\section{Lower bound on shot noise at a given filament conductance}

A filament with conductance $G=gG_0$, where $G_0=2e^2/h$, carries shot noise that depends on how $g$ is divided among its channels. The conductance alone sets a floor. With $f=g-\lfloor g\rfloor$, the zero-temperature Fano factor obeys
\begin{equation}
F\ \ge\ \frac{f(1-f)}{g}.
\label{eq:bound}
\end{equation}
This page shows the bound on a model filament through Ta$_2$O$_5$ with $g=$ 3.5 at 4 K. The oxide enters through $g$ and the channel transmissions; no other material property is used.

\subsection{Premises and conventions}

The electrons are non-interacting and cross the filament coherently between two reservoirs at temperature $T$. There are finitely many channels, each spin-degenerate. The transmission eigenvalues $T_n$, with $0\le T_n\le1$, are the eigenvalues of $t^\dagger t$, where $t$ is the transmission matrix for one spin. They are taken as independent of energy over the range where the reservoir occupations differ or vary. Then
\begin{equation}
g=\sum_n T_n,\qquad A=\sum_n T_n(1-T_n),\qquad F=\frac{A}{g}.
\label{eq:defs}
\end{equation}
Here $F=S/(2eI)$ at $T=0$, $S$ is the one-sided current noise density at zero frequency, and the bias $V$ and charge $e$ are positive.

\subsection{The smallest model: four channels}

No transmission exceeds 1, so $g=7/2$ needs at least four channels. Take exactly four and use the reflections $R_n=1-T_n$. Their sum is $4-g=1-f$, with $f=1/2$. Squaring this sum gives
\begin{equation}
\sum_n R_n^2=(1-f)^2-2\sum_{m<n}R_mR_n .
\end{equation}
Since $A=\sum_n R_n-\sum_n R_n^2$, it follows that
\begin{equation}
A=f(1-f)+2\sum_{m<n}R_mR_n .
\label{eq:four}
\end{equation}
The last sum is non-negative, which proves the bound for this model. It vanishes when at most one channel reflects. The minimum is therefore reached by three open channels and one with $T_n=f=1/2$, where $A=1/4$ and $F=$ 0.0714.

Equation~\eqref{eq:four} also gives the distance from the floor: each pair of reflecting channels adds $2R_mR_n$ to $A$.

\subsection{A scatterer that reaches the floor}

Let a four-mode wire contain one point scatterer of dimensionless strength $\kappa$. It couples equally to all modes through the unit vector $u=(1,1,1,1)^{\mathsf T}/2$. The model is defined by the reflection and transmission matrices
\begin{equation}
r=-\frac{i\kappa}{1+i\kappa}\,uu^{\mathsf T},\qquad t=1+r,
\end{equation}
which are the same for incidence from either side. The resulting scattering matrix is unitary, and
\begin{equation}
t^\dagger t=1-\frac{\kappa^2}{1+\kappa^2}\,uu^{\mathsf T}.
\end{equation}
One eigenvalue is $1/(1+\kappa^2)$ and the other three are 1. Setting $\kappa=1$ gives $g=7/2$ and the minimum $A=1/4$.

An electron entering in any one of the original modes is transmitted with probability $7/8$. Inserting these four probabilities into $\sum_n T_n(1-T_n)$ would give $7/16$, which is wrong for this scatterer. The sum must run over the eigenvalues of $t^\dagger t$, not over its diagonal elements.

\subsection{Noise at finite temperature}

Let $f_L$ and $f_R$ be the Fermi functions of the reservoirs, with chemical potentials that differ by $eV$. The Landauer--B\"uttiker noise formula reads
\begin{equation}
S=2G_0\int dE\,\Big\{g\big[f_L(1-f_L)+f_R(1-f_R)\big]+A\,(f_L-f_R)^2\Big\}.
\end{equation}
The first bracket integrates to $2k_BT$. For the second term, write
\begin{equation}
\begin{aligned}
(f_L-f_R)^2={}&f_L(1-f_R)+f_R(1-f_L)\\
&-f_L(1-f_L)-f_R(1-f_R).
\end{aligned}
\end{equation}
The first two terms on the right integrate to $eV\coth(eV/2k_BT)$ and the last two to $-2k_BT$. With $x=eV/(2k_BT)$ and $I=GV$,
\begin{equation}
\frac{S(V)-4k_BTG}{2eI}=F\,\Lambda(x),\qquad \Lambda(x)=\coth x-\frac1x .
\label{eq:excess}
\end{equation}
For $x>0$, $\Lambda$ lies between 0 and 1. It is positive because it comes from the integral of a square. It is below 1 because $\coth x-1=2/(e^{2x}-1)$ and $e^{2x}-1>2x$. As $T\to0$ at fixed $V$, $\Lambda\to1$ and the zero-temperature Fano factor returns.

At 4 K and a chosen bias of 2 mV, $x=$ 2.90 and $\Lambda=$ 0.661. The conductance is 271 $\mu$S and the current is 542 nA. The thermal noise $4k_BTG$ is 5.99 × 10⁻²⁶ A$^2$\,s, where 1 A$^2$\,s equals 1 A$^2$/Hz. The bias must add at least 8.21 × 10⁻²⁷ A$^2$\,s.

The table compares several divisions of the same conductance. Its last column is the excess ratio in Eq.~\eqref{eq:excess} at this temperature and bias.

\begin{center}
\begin{tabular}{lccc}
Transmissions & $A$ & $F$ & $F\Lambda$\\
\hline
$1,\,1,\,1,\,1/2$ & 0.250 & 0.0714 & 0.0472\\
$1,\,1,\,3/4,\,3/4$ & 0.375 & 0.107 & 0.0709\\
four at $7/8$ & 0.438 & 0.125 & 0.0827\\
five at $7/10$ & 1.05 & 0.300 & 0.198
\end{tabular}
\end{center}

An excess ratio must be divided by $\Lambda$ before it is compared with Eq.~\eqref{eq:bound}. Without this step, the first row would appear to violate the bound.

\subsection{Comparison with the general statement}

The four-channel identity does not cover the last row of the table. For any finite number of channels, choose two partly open ones with transmissions $a\ge b$. Move an amount $\delta=\min(1-a,b)$ from the second to the first. The conductance stays fixed, while
\begin{equation}
\Delta A=-2\delta\,(a-b+\delta)<0 .
\label{eq:move}
\end{equation}
At least one of the two channels is now fully open or closed, so the number of partly open channels has fallen. Repeating the move ends with at most one partly open channel. The others sum to an integer, so the remaining one has transmission $f$. If $f=0$, none remains. The final value is $A=f(1-f)$, which proves Eq.~\eqref{eq:bound}.

Every move lowers $A$ strictly. Equality therefore requires all channels to be open or closed, except for one of transmission $f$ when $f>0$. This is the same condition as in the four-channel model.

The lower bound falls to zero at both $g=3$ and $g=4$, where every channel can be fully open or closed. The figure shows the zero-temperature Fano factor between these two conductances, for the bound and for $g$ divided equally among four or five channels; the points are the four divisions in the table, at $g=7/2$. Four equal channels meet the bound only at $g=4$, while five equal channels stay above it throughout.

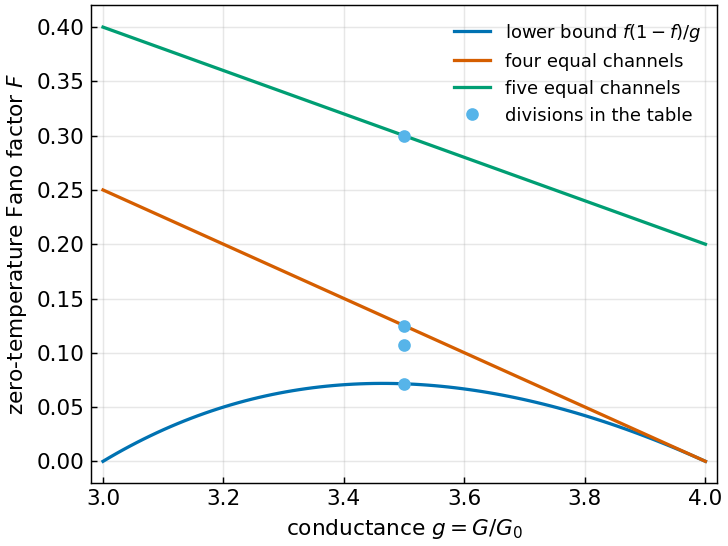

For five channels at $7/10$, the moves give
\begin{equation}
\begin{aligned}
&\left(\tfrac7{10},\tfrac7{10},\tfrac7{10},\tfrac7{10},\tfrac7{10}\right)
\to\left(1,\tfrac25,\tfrac7{10},\tfrac7{10},\tfrac7{10}\right)\\
&\to\left(1,\tfrac25,1,\tfrac25,\tfrac7{10}\right)
\to\left(1,\tfrac1{10},1,\tfrac25,1\right)
\to\left(1,0,1,\tfrac12,1\right).
\end{aligned}
\end{equation}
Along this sequence $A$ falls from 1.05 through 0.870, 0.690 and 0.330 to 0.250. The second channel ends closed, and the four-channel minimum is recovered.

Spin degeneracy is needed for this floor. If the two spins may have different transmissions, seven fully open single-spin channels, each contributing $e^2/h$, also give $g=7/2$. Every factor $T_n(1-T_n)$ is then zero, and so is the shot noise at $T=0$. A zero-temperature Fano factor below 0.0714 at this conductance therefore contradicts at least one of the stated premises.